Parabolic oxidation constant of germanium from ¹⁸O tracer diffusion in GeO₂

Result

A GeO₂ film that grows on Ge by diffusion of neutral oxygen vacancies reaches a thickness x in a time t, with

B ≡ x²/t = 2(Dᵢ* − Dₛ*)/f.  (1)

Here Dᵢ* and Dₛ* are the oxygen tracer diffusivities in oxide of the composition found at the Ge interface (i) and at the outer surface (s), and f is the correlation factor. Let c be the fraction of vacant oxygen sites. For cₛ ≪ cᵢ,

B = 2Dᵢ*/f.  (2)

The constant is set by the Ge side. The two diffusivities follow from

D* = f Dᵥ c,  (3)

r ≡ Dₛ*/Dᵢ* = √(pᵢ/pₛ),  pᵢ = p° exp(ΔG°/RT).  (4)

Dᵥ is the vacancy diffusivity, pₛ the oxygen pressure of the gas and pᵢ the pressure at which Ge and GeO₂ coexist. ΔG° is the Gibbs energy of Ge + O₂ → GeO₂ at the standard pressure p°, R the gas constant and T the temperature.

Premises and setting

The film is planar and dense, starts from zero thickness and loses nothing by evaporation. Its Ge sublattice is immobile, and all oxygen transport is by dilute neutral vacancies (c ≪ 1) with constant Dᵥ and f. Both boundaries are in local equilibrium, and the gas is ideal.

Oxidation runs at 500 °C for t = 3600 s, with pₛ = 100 kPa and p° = 100 kPa. The oxide is a model with the assumed parameters Dᵥ = 10⁻¹² cm²/s, cᵢ = 0.001, f = 0.5 and ΔG° = −400 kJ/mol. All numerical results are the model's. Equation (4) gives pᵢ = 9.47 × 10⁻²³ Pa and r = 3.08 × 10⁻¹⁴.

A wrong attempt

The following argument is wrong, and so is its answer.

(a) The vacancy fraction falls across the film from c to nearly zero. With N oxygen sites per unit volume, the vacancy flux is J = N Dᵥ c/x.

(b) The film grows at dx/dt = J/N, so x²/t = 2Dᵥ c.

(c) Tracing with ¹⁸O at the oxygen-rich surface yields Dₛ*, in the model 1.54 × 10⁻²⁹ cm²/s. By (3), Dᵥ c = Dₛ*/f.

(d) The parabolic constant is therefore B′ = 2Dₛ*/f = 6.15 × 10⁻¹⁵ nm²/s, and the film reaches x′ = 4.71 × 10⁻⁶ nm (wrong).

The symptom

By (4), B′ = 2rDᵢ*/f varies as 1/√pₛ. It predicts that lowering the oxygen pressure a hundredfold raises the parabolic constant tenfold. At pₛ = pᵢ it predicts growth with B′ = 2Dᵢ*/f, although Ge, oxide and gas are then in equilibrium and no oxide can form. A valid expression has to vanish at that pressure.

The faulty line

Line (c) is at fault. The c of lines (a) and (b) is cᵢ, the fraction at the vacancy source. The surface measurement gives f Dᵥ cₛ, and cₛ is the very quantity that line (a) set to zero. The attempt treats D* as one constant of the oxide, whereas it is proportional to the local vacancy fraction.

The mended derivation

A vacancy that makes uncorrelated jumps of length a at total rate Γ has Dᵥ = Γa²/6. Each vacancy jump moves one oxygen atom, so for c ≪ 1 an atom jumps at the rate cΓ. Successive jumps of a given atom are correlated, which multiplies its mean square displacement by f. Hence D* = f cΓa²/6, which is (3).

For the exchange O(lattice) ⇌ vacancy + ½O₂, the law of mass action makes c√p constant at fixed T, where p is the local equilibrium oxygen pressure. At the interface, Ge and GeO₂ have unit activity, so ΔG° = RT ln(pᵢ/p°). These two relations and (3) give (4).

Let z be the depth below the outer surface. The steady solution of the diffusion equation is

c(z) = cₛ + (cᵢ − cₛ)z/x,  (5)

and the vacancy flux toward the surface is J = N Dᵥ(cᵢ − cₛ)/x. Each Ge atom that joins the oxide adds two oxygen sites, both vacant, and the gas fills the vacancies that reach the surface. One site is thus added per vacancy transported, and

dx/dt = J/N = Dᵥ(cᵢ − cₛ)/x.

Integration from x = 0 gives x² = 2Dᵥ(cᵢ − cₛ)t. The profile relaxes in a time of order x²/Dᵥ = 2(cᵢ − cₛ)t, which is much shorter than t for cᵢ ≪ 1, so the use of (5) is consistent.

Applying (3) at each boundary separately gives (1). With (4) it reads

B = (2Dᵢ*/f)(1 − r).  (6)

This vanishes at pₛ = pᵢ, rises with pₛ and tends to (2) for r ≪ 1. A surface value must therefore be converted by Dᵢ* = Dₛ*√(pₛ/pᵢ) before it enters (2).

The parabolic constant is plotted against pₛ/pᵢ for the model at 500 °C, with Dᵥ, cᵢ and f held fixed. The correct B rises from zero at pₛ = pᵢ toward the limit 2Dᵢ*/f = 0.200 nm²/s, while the wrong B′ starts at that value and falls toward zero, crossing B at pₛ = 4pᵢ. Oxidation at 100 kPa corresponds to pₛ/pᵢ = 1.06 × 10²⁷, far beyond the right edge, where B has reached its limit.

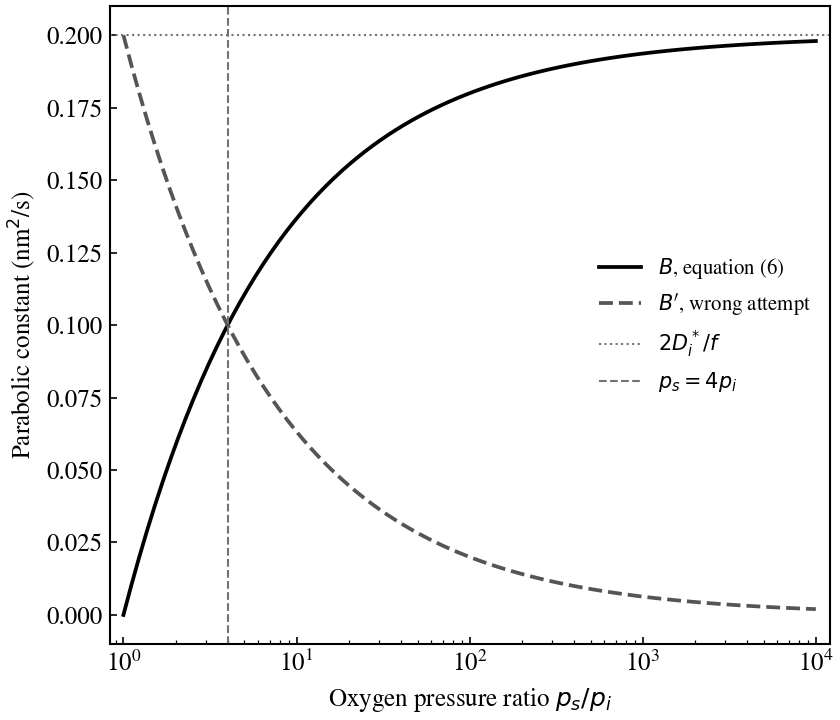

Size of the error

Dividing the wrong constant by (6) gives

B′/B = r/(1 − r),

so the attempt underestimates B whenever pₛ > 4pᵢ. In the model, Dᵢ* = 5.00 × 10⁻¹⁶ cm²/s, B = 0.200 nm²/s and x = 26.8 nm. The wrong constant is too small by a factor of 3.25 × 10¹³, and the wrong thickness by a factor of 5.70 × 10⁶.

For r ≤ 1/3, as in the model, a reading that averages D* over an outer layer of depth δ < x reduces this error without removing it. By (3) and (5), the average is Dₛ* + (Dᵢ* − Dₛ*)δ/(2x). Put into (2) in place of Dᵢ*, it gives a constant B″ with

B″/B = r/(1 − r) + δ/(2x).

For δ = 3 nm in the 26.8 nm film, the average is 2.80 × 10⁻¹⁷ cm²/s and B″ is too small by a factor of 17.9. This form of the slip has its own symptom: at fixed δ, the supposed constant falls as the film thickens.